\section*{Phonon-controlled migration barrier in bcc metals}

\textbf{Conventions.} $k$ is the Boltzmann constant, $M$ the atomic mass, $a$ the cubic lattice parameter and $\omega$ an angular frequency. The phonon spectrum is normalised to one, $\int Z(\omega)\,d\omega=1$. The pressure is zero, so Gibbs and Helmholtz energies coincide, and $a$ is held fixed.

\subsection*{Problem 1: How far does one atom yield to a force?}

\textbf{Lecturer.} Take a stable harmonic crystal with one atom per primitive cell and cubic symmetry. A static force $F$ acts on one atom, and the centre of mass is held fixed. Show that the atom moves by $u=g_0F$ with
\begin{equation}
g_0=\int\frac{Z(\omega)}{M\omega^2}\,d\omega ,
\end{equation}
and evaluate $g_0$ for a Debye spectrum with cutoff $\omega_D$.

\textbf{Student.} Why should a static answer contain vibration frequencies at all?

\textbf{Lecturer.} Because $M\omega^2$ is a stiffness. Write the displacements of the $N$ atoms in real normal modes,
\begin{equation}
u_{i}=\frac{1}{\sqrt M}\sum_s \varepsilon_s(i)\,Q_s,\qquad V=\frac12\sum_s\omega_s^2Q_s^2 ,
\end{equation}
where $i$ labels atom and Cartesian direction and the vectors $\varepsilon_s$ are orthonormal. A force on coordinate $0$ pushes mode $s$ with $F\varepsilon_s(0)/\sqrt M$. Equilibrium gives $Q_s=F\varepsilon_s(0)/(\sqrt M\,\omega_s^2)$, so
\begin{equation}
u_0=F\sum_s\frac{\varepsilon_s(0)^2}{M\omega_s^2}.
\end{equation}

\textbf{Student.} That still needs the polarisation vectors.

\textbf{Lecturer.} Symmetry removes them. All atoms are equivalent, and so are the three cubic axes, so the sum has the same value for each of the $3N$ coordinates. Average over them and use $\sum_i\varepsilon_s(i)^2=1$:
\begin{equation}
\frac{u_0}{F}=\frac{1}{3N}\sum_s\frac{1}{M\omega_s^2}\;\longrightarrow\;\int\frac{Z(\omega)}{M\omega^2}\,d\omega .
\end{equation}
The fixed centre of mass excludes the three translations with $\omega=0$. In the limit of large $N$ the integral converges, since $Z\propto\omega^2$ at small $\omega$. For the Debye spectrum $Z=3\omega^2/\omega_D^3$ up to $\omega_D$,
\begin{equation}
g_0=\frac{3}{M\omega_D^2}.
\end{equation}
The quantity $g_0$ is the on-site element of the static lattice Green function. A second-rank tensor at a cubic site is isotropic, so the same $g_0$ holds along $\langle111\rangle$, the direction of a nearest-neighbour jump in bcc.

\subsection*{Problem 2: From compliance to a jump rate}

\textbf{Lecturer.} Now let the crystal be in classical thermal equilibrium at temperature $T$. As a model of the jump, suppose that an atom next to a vacancy changes site each time its displacement towards the vacancy grows through $\delta a$. The number $\delta$ is fixed by the structure, and the displacement has the statistics of the host crystal. Find the jump rate and the barrier.

\textbf{Student.} Is the barrier then the potential energy at $\delta a$? The neighbours could be anywhere.

\textbf{Lecturer.} We sum over their positions. The modes are independent Gaussian variables with $\langle Q_s^2\rangle=kT/\omega_s^2$. The displacement $u$ is a linear combination of them, hence Gaussian, with
\begin{equation}
\langle u^2\rangle=\sum_s\frac{\varepsilon_s(0)^2}{M}\,\frac{kT}{\omega_s^2}=kT\,g_0 .
\end{equation}
The free energy needed to hold the atom at $\delta a$ is therefore
\begin{equation}
G_M=-kT\ln\frac{p(\delta a)}{p(0)}=\frac{(\delta a)^2}{2g_0}=\frac{\alpha_s a^2}{g_0},\qquad \alpha_s=\frac{\delta^2}{2}.
\end{equation}
The velocity $v$ is independent of $u$ and has variance $kT/M$. The rate of outward crossings is the probability flux through $u=\delta a$:
\begin{equation}
\Gamma=p(\delta a)\int_0^\infty v\,p(v)\,dv=\nu\,e^{-G_M/kT},\qquad \nu=\frac{1}{2\pi\sqrt{Mg_0}} .
\end{equation}

\textbf{Student.} The vacancy has removed a neighbour. Why may you keep the compliance of the perfect crystal?

\textbf{Lecturer.} It is a premise, and it can be loosened. If the vacancy multiplies $g_0$ by a temperature-independent factor $\kappa$, then $\alpha_s$ becomes $\delta^2/(2\kappa)$. The form $\alpha_s a^2/g_0$ survives.

\textbf{Student.} There is an $M$ in the denominator of $g_0$. Does a heavier isotope have a higher barrier?

\textbf{Lecturer.} Replace every atom of the crystal by that isotope and keep the force constants. Each $\omega^2$ then scales as $1/M$, so $M\omega^2$, $g_0$ and $G_M$ stay the same. The mass enters through $\nu\propto M^{-1/2}$.

\subsection*{Problem 3: Let the lattice soften on cooling}

\textbf{Lecturer.} Suppose that at each temperature the displacements follow a harmonic crystal with effective frequencies
\begin{equation}
\omega^2(T)=\omega_\infty^2\left(1-\frac{T_0}{T}\right),\qquad T>T_0>0,
\end{equation}
with the same factor for all modes. Find $G_M(T)$.

\textbf{Student.} The factor comes out of the integral for $g_0$, so with $g_\infty=\int Z_\infty(\omega)/(M\omega^2)\,d\omega$,
\begin{equation}
g_0(T)=\frac{g_\infty}{1-T_0/T},\qquad
G_M(T)=G_\infty\left(1-\frac{T_0}{T}\right),\qquad G_\infty=\frac{\alpha_sa^2}{g_\infty}.
\end{equation}
But what if one branch softens and the rest stays put?

\textbf{Lecturer.} Let the soft modes supply a fraction $r$ of $g_\infty$ and follow the same law with a temperature $T_s$. Compliances add, which gives
\begin{equation}
\frac{G_M}{G_\infty}=\left[1-r+\frac{r}{1-T_s/T}\right]^{-1}
=\frac{1-T_s/T}{1-(1-r)T_s/T}
=1-\frac{rT_s}{T}+O\!\left(\frac{T_s^2}{T^2}\right).
\end{equation}
To first order in $T_s/T$ you recover the same barrier law with $T_0=rT_s$. From here on we use the uniform case.

\subsection*{Problem 4: The diffusion coefficient and its slope}

\textbf{Lecturer.} Let tracer atoms diffuse by nearest-neighbour vacancy jumps in bcc. The vacancy fraction is $c_V=\exp(S_F/k-H_F/kT)$, with constant formation entropy $S_F$ and enthalpy $H_F$, and the correlation factor $f$ is constant. Hold $\nu$ at its high-temperature value $\nu_\infty=1/(2\pi\sqrt{Mg_\infty})$. Find $D(T)$ and the apparent activation energy
\begin{equation}
Q_{\mathrm{app}}=-\frac{d\ln D}{d(1/kT)} .
\end{equation}

\textbf{Student.} There are eight neighbours at distance $\sqrt3\,a/2$, so
\begin{equation}
D=\frac f6\cdot 8\cdot\frac{3a^2}{4}\,c_V\Gamma=f a^2c_V\Gamma .
\end{equation}
Inserting $G_M(T)$, I get
\begin{equation}
D=D_0\,\exp\!\left(-\frac{Q}{kT}\right)\exp\!\left(\frac{G_\infty T_0}{kT^2}\right),
\end{equation}
\begin{equation}
D_0=fa^2\nu_\infty e^{S_F/k},\qquad Q=H_F+G_\infty .
\end{equation}
The barrier has dropped by $G_\infty T_0/T$. Shouldn't the activation energy drop by the same amount?

\textbf{Lecturer.} Differentiate before you decide. With $\beta=1/kT$,
\begin{equation}
\ln D=\ln D_0-Q\beta+kT_0G_\infty\beta^2,
\qquad
Q_{\mathrm{app}}=Q-2kT_0G_\infty\beta=Q-\frac{2G_\infty T_0}{T}.
\end{equation}

\textbf{Student.} Twice the drop. Where does the second half come from?

\textbf{Lecturer.} From entropy. The slope measures an enthalpy, while $G_M$ is a free energy. A barrier that depends on temperature carries the migration entropy
\begin{equation}
S_M=-\frac{dG_M}{dT}=-\frac{G_\infty T_0}{T^2},
\end{equation}
and therefore the migration enthalpy
\begin{equation}
H_M=G_M+TS_M=G_\infty\left(1-\frac{2T_0}{T}\right).
\end{equation}
Adding $H_F$ gives $Q_{\mathrm{app}}$. The second derivative of $\ln D$ with respect to $\beta$ is $2kT_0G_\infty>0$, so the Arrhenius plot is convex and $Q_{\mathrm{app}}$ falls on cooling.

\textbf{Student.} You froze $\nu$, though your own formula says it softens too.

\textbf{Lecturer.} It does: $\nu=\nu_\infty\sqrt{1-T_0/T}$. Restoring this factor multiplies $D$ by the same square root and adds to $Q_{\mathrm{app}}$ the term
\begin{equation}
\Delta Q_\nu=-\frac12\,\frac{d}{d\beta}\ln(1-kT_0\beta)=\frac{kT_0}{2(1-T_0/T)} .
\end{equation}
We shall compare its size with the softening term in the next problem.

\subsection*{Problem 5: A model of $\beta$-Hf}

\textbf{Lecturer.} Apply the chain to a model bcc metal that stands for $\beta$-Hf. Its atomic mass is $178.49$~amu. The other parameters are assumed:
\begin{itemize}
\item lattice parameter $a=0.36$~nm and critical displacement $\delta=0.16$;
\item Debye spectrum with high-temperature cutoff $\omega_{D,\infty}=2.5 \times 10^{13}$~s$^{-1}$;
\item softening temperature $T_0=600$~K;
\item $H_F=2.0$~eV, $S_F=2\,k$ and $f=0.727$.
\end{itemize}
Find the barrier, $D$ and $Q_{\mathrm{app}}$ at $2100$~K and $2400$~K. Then find the activation energy that a straight line through the two values of $\ln D$ would give.

\textbf{Student.} With these assumptions, is the answer a property of hafnium?

\textbf{Lecturer.} It is a property of the model. Start with the compliance and the structure constant:
\begin{equation}
g_\infty=\frac{3}{M\omega_{D,\infty}^2}=0.0162\ \mathrm{m/N},\qquad
\alpha_s=\frac{\delta^2}{2}=0.0128.
\end{equation}

\textbf{Student.} Then the unsoftened barrier and the total energy are
\begin{equation}
G_\infty=\frac{\alpha_sa^2}{g_\infty}=0.639\ \mathrm{eV},\qquad
Q=H_F+G_\infty=2.64\ \mathrm{eV}.
\end{equation}
The prefactor follows from $\nu_\infty=2.30 \times 10^{12}$~s$^{-1}$ as $D_0=1.60 \times 10^{-6}$~m$^2$/s. Inserting the two temperatures gives the following table.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & $2100$ K & $2400$ K\\
\hline
$G_M$ (eV) & $0.457$ & $0.479$\\
$\exp[G_\infty T_0/(kT^2)]$ & $2.74$ & $2.17$\\
$D$ (m$^2$/s) & $2.03 \times 10^{-12}$ & $9.94 \times 10^{-12}$\\
$Q_{\mathrm{app}}$ (eV) & $2.27$ & $2.32$\\
\hline
\end{tabular}
\end{center}

For the straight line, do I have to choose one of the two values of $Q_{\mathrm{app}}$?

\textbf{Lecturer.} No, because $\ln D$ is quadratic in $\beta$. The slope of the chord is
\begin{equation}
-\frac{\ln D_2-\ln D_1}{\beta_2-\beta_1}
=Q-kT_0G_\infty(\beta_1+\beta_2)
=\frac{Q_{\mathrm{app}}(T_1)+Q_{\mathrm{app}}(T_2)}{2},
\end{equation}
which is $2.30$~eV here. It lies below $Q$ by $0.342$~eV.

\textbf{Student.} And the frozen $\nu$?

\textbf{Lecturer.} At $2100$~K, $\Delta Q_\nu=0.0362$~eV, while the softening term $2G_\infty T_0/T$ is $0.365$~eV. The correction has the opposite sign and is smaller, so the apparent activation energy stays below $Q$ when $\nu$ softens as well. The value of $D$ at that temperature is then multiplied by $0.845$.

Temperature $T$ is varied in the figure, which shows $H_F+G_M$ and $Q_{\mathrm{app}}$ with frozen and with softening $\nu$, at fixed $T_0=600$~K, $H_F=2.0$~eV and $G_\infty=0.639$~eV. With $\nu$ frozen, $Q_{\mathrm{app}}$ lies twice as far below $Q$ as $H_F+G_M$ does, and both gaps widen on cooling. Softening $\nu$ raises $Q_{\mathrm{app}}$ only slightly and leaves it below $Q$ over the whole range shown.

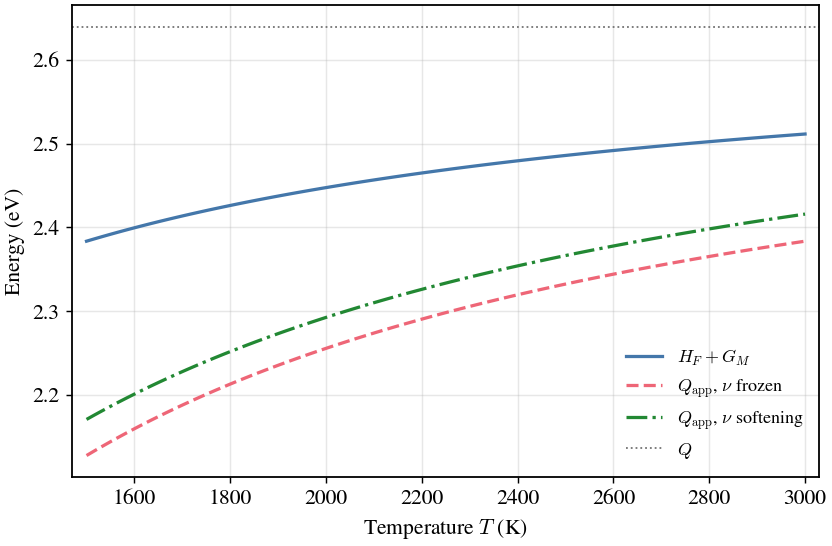

